# Δ-valley splitting of a biaxially strained (001) film

## Statement

A film of a cubic crystal with fourfold rotation or screw axes along $\langle 001\rangle$ has its surface normal along $z=[001]$. Its conduction band has six equivalent minima on the $\langle 001\rangle$ axes. The two on the $z$ axis are called $\Delta_2$, the four on the $x$ and $y$ axes $\Delta_4$. Strain is positive in tension. The film carries the in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=e$, $\varepsilon_{xy}=0$, and its surface is free of stress. To first order in strain,

$$
\Delta\equiv E(\Delta_4)-E(\Delta_2)=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e .
$$

Here $C_{11}$ and $C_{12}$ are the cubic elastic constants, and $\Xi_u$ is the uniaxial deformation potential defined in Problem 2. For $\Xi_u>0$, in-plane tension puts the two valleys along the film normal lowest, and in-plane compression puts the four in-plane valleys lowest.

Expressed through the in-plane stress $\sigma=\sigma_{xx}=\sigma_{yy}$, the same splitting is

$$
\Delta=\frac{\Xi_u\,\sigma}{C_{11}-C_{12}} .
$$

The premises are linear elasticity, homogeneous strain, and elastic stability of the cubic crystal, $C_{11}>|C_{12}|$ and $C_{11}+2C_{12}>0$. The energies are band edges of the strained layer, before any confinement energy is added.

## Problem 1: strain along the normal

Show that the stress-free surface fixes the remaining strains to

$$
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,e,\qquad \varepsilon_{xz}=\varepsilon_{yz}=0 .
$$

**Solution.** The elastic energy density of a cubic crystal is

$$
u=\tfrac12 C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)
+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})
+2C_{44}(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{zx}^2),
$$

with tensor shear strains. The normal stress on the surface is

$$
\sigma_{zz}=\frac{\partial u}{\partial\varepsilon_{zz}}
=C_{11}\varepsilon_{zz}+C_{12}(\varepsilon_{xx}+\varepsilon_{yy})
=C_{11}\varepsilon_{zz}+2C_{12}e .
$$

Setting it to zero gives $\varepsilon_{zz}$. The shear stresses on the surface are $\sigma_{xz}=2C_{44}\varepsilon_{xz}$ and $\sigma_{yz}=2C_{44}\varepsilon_{yz}$. They vanish, and stability requires $C_{44}>0$, so both shear strains are zero. In a homogeneously strained film these conditions hold throughout its thickness. ∎

## Problem 2: shift of one valley

Show that symmetry leaves two constants in the linear shift of a valley. With the unit vector $\hat{\mathbf n}$ along the valley axis, the shift is

$$
\delta E_{\hat n}=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\,\hat{\mathbf n}\cdot\varepsilon\,\hat{\mathbf n}.
$$

**Solution.** Take a valley on the $z$ axis, nondegenerate apart from spin. Label wave vectors by their coordinates in the reciprocal lattice of the strained crystal. Strain may move the minimum away from its original label. The energy gradient vanishes at the unstrained minimum, so this movement changes the minimum energy in second order. The first-order shift is therefore taken at the fixed label:

$$
\delta E=\sum_{ij}D_{ij}\varepsilon_{ij},\qquad D_{ij}=D_{ji}.
$$

A quarter turn about $z$, combined with a translation where the crystal structure requires one, maps the unstrained crystal and the valley onto themselves. A strain and its rotated copy then give the same shift, so $D=RDR^{T}$, where $R$ takes $(x,y,z)$ to $(-y,x,z)$. Comparing components gives

$$
D_{xx}=D_{yy},\quad D_{xy}=-D_{xy},\quad D_{xz}=-D_{yz},\quad D_{yz}=D_{xz}.
$$

All off-diagonal components vanish. Define $\Xi_d=D_{xx}$ and $\Xi_u=D_{zz}-D_{xx}$. The shift becomes

$$
\delta E_z=\Xi_d(\varepsilon_{xx}+\varepsilon_{yy})+(\Xi_d+\Xi_u)\varepsilon_{zz}
=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{zz}.
$$

The cubic operations that carry the $z$ axis to the $x$ or $y$ axis turn $\varepsilon_{zz}$ into $\varepsilon_{xx}$ or $\varepsilon_{yy}$ and leave the trace unchanged. This is the stated form for all six valleys. ∎

## Problem 3: splitting and order of the valleys

Derive the splitting $\Delta$. Show also that, measured from the mean energy of the six valleys, $\Delta_2$ moves by $-\tfrac23\Delta$ and $\Delta_4$ by $+\tfrac13\Delta$.

**Solution.** Problem 2 gives

$$
\delta E(\Delta_4)=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u e,\qquad
\delta E(\Delta_2)=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{zz}.
$$

The unstrained valleys have equal energy, and the term in $\Xi_d$ cancels in the difference. With Problem 1,

$$
\Delta=\Xi_u(e-\varepsilon_{zz})=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e .
$$

The bracket equals $(C_{11}+2C_{12})/C_{11}$, which stability makes positive. For $\Xi_u>0$ the sign of $\Delta$ is thus the sign of $e$, which proves the stated order.

The mean shift of the six valleys is

$$
\overline{\delta E}=\frac{2\,\delta E(\Delta_2)+4\,\delta E(\Delta_4)}{6}
=\left(\Xi_d+\tfrac13\Xi_u\right)\mathrm{tr}\,\varepsilon .
$$

Since $\delta E(\Delta_4)=\delta E(\Delta_2)+\Delta$, the mean also equals $\delta E(\Delta_2)+\tfrac23\Delta$. Subtracting it gives $-\tfrac23\Delta$ for $\Delta_2$ and $+\tfrac13\Delta$ for $\Delta_4$. ∎

## Problem 4: splitting from the film stress

Show that $\Delta=\Xi_u\sigma/(C_{11}-C_{12})$, and that uniaxial compression of magnitude $\sigma$ along $z$ produces the same splitting as biaxial tension $\sigma$ in the plane.

**Solution.** The in-plane stress is

$$
\sigma=C_{11}e+C_{12}(e+\varepsilon_{zz})
=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}\,e .
$$

Solving for $e$ and inserting it in the result of Problem 3 cancels the factor $(C_{11}+2C_{12})/C_{11}$ and leaves the stated expression.

For the comparison, split the diagonal stresses as

$$
(\sigma,\sigma,0)=(\sigma,\sigma,\sigma)+(0,0,-\sigma).
$$

In a cubic crystal the first part produces equal strains along the three axes. By Problem 2 it shifts all six valleys equally. The splitting comes entirely from the second part, which is uniaxial compression along $z$. The mean valley energies in the two cases differ by the shift due to the first part. ∎

## Problem 5: strain of a coherent film

A film with unstrained lattice parameter $a_f$ grows coherently on a relaxed (001) alloy layer with composition $y$ and lattice parameter $a_s=a_f(1+\kappa y)$. Find $e$ and $\Delta$.

**Solution.** Coherence means that the in-plane period of the film equals $a_s$. Hence

$$
e=\frac{a_s-a_f}{a_f}=\kappa y,\qquad
\Delta=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\kappa y .
$$

For $\kappa>0$ and $y>0$ the film is in tension. Both lattice parameters, and therefore $\kappa$, refer to the temperature at which the splitting is wanted. ∎

## Problem 6: silicon well on relaxed silicon-germanium at low temperature

A coherent Si quantum well lies on relaxed Si$_{1-y}$Ge$_y$ with $y=$ 0.3 at 4 K. Find its strain, stress and valley splitting. Then bound the thermal occupation of a state at the $\Delta_4$ edge.

**Data.** The elastic constants of Si are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018, temperature not stated). The model uses them at the temperature of the well. Its assumed parameters are

- a misfit coefficient $\kappa=$ 0.04 at that temperature,
- a deformation potential $\Xi_u=$ 9 eV,
- a chemical potential $\eta=$ 5 meV above the $\Delta_2$ edge.

**Solution.** Problems 1, 3, 4 and 5 give the following model values.

| Quantity | Expression | Value |
|---|---|---|
| In-plane strain | $e=\kappa y$ | 1.20 % |
| Normal strain | $\varepsilon_{zz}=-2C_{12}e/C_{11}$ | −0.926 % |
| In-plane stress | $\sigma=(C_{11}-C_{12})(C_{11}+2C_{12})e/C_{11}$ | 2.16 GPa |
| Valley splitting | $\Delta=\Xi_u(1+2C_{12}/C_{11})e$ | 191 meV |
| $\Delta_2$ edge from the mean | $-2\Delta/3$ | −128 meV |
| $\Delta_4$ edge from the mean | $+\Delta/3$ | 63.8 meV |

The in-plane strain is tensile, so the two valleys along the film normal are lowest.

In-plane strain $e$ is varied in the plot from compression to tension, with $\Xi_u=$ 9 eV, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa held fixed; the two lines are the valley edges measured from the mean of the six valleys. They cross at zero strain, where the order of the valleys reverses, and $\Delta_2$ moves twice as far from the mean as $\Delta_4$. The vertical line marks the strain of the well, 1.20 %.

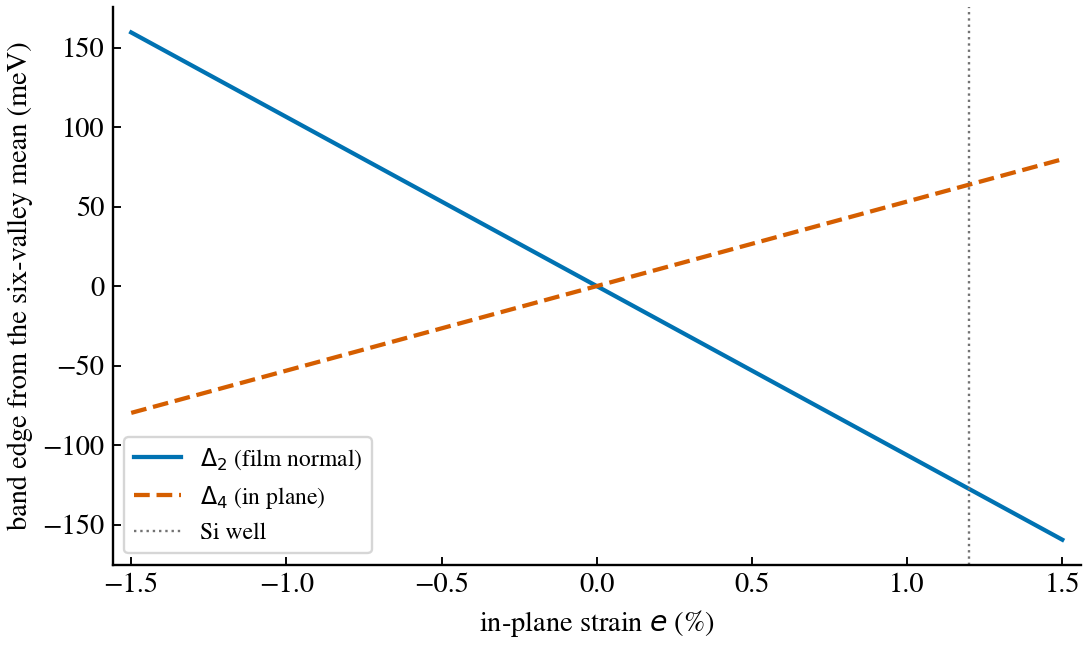

In thermal equilibrium a state at the $\Delta_4$ edge lies $\Delta-\eta$ above the chemical potential. Its Fermi occupation obeys

$$
f=\frac{1}{e^{(\Delta-\eta)/k_BT}+1}<e^{-(\Delta-\eta)/k_BT},
$$

where the $e$ carrying an exponent is the base of natural logarithms. The thermal energy is $k_BT=$ 0.345 meV, and the ratio $(\Delta-\eta)/k_BT$ is 541. The occupation therefore lies below 1.5 × 10⁻²³⁵. States at or above the $\Delta_4$ edge share this bound, because the Fermi function falls with energy. ∎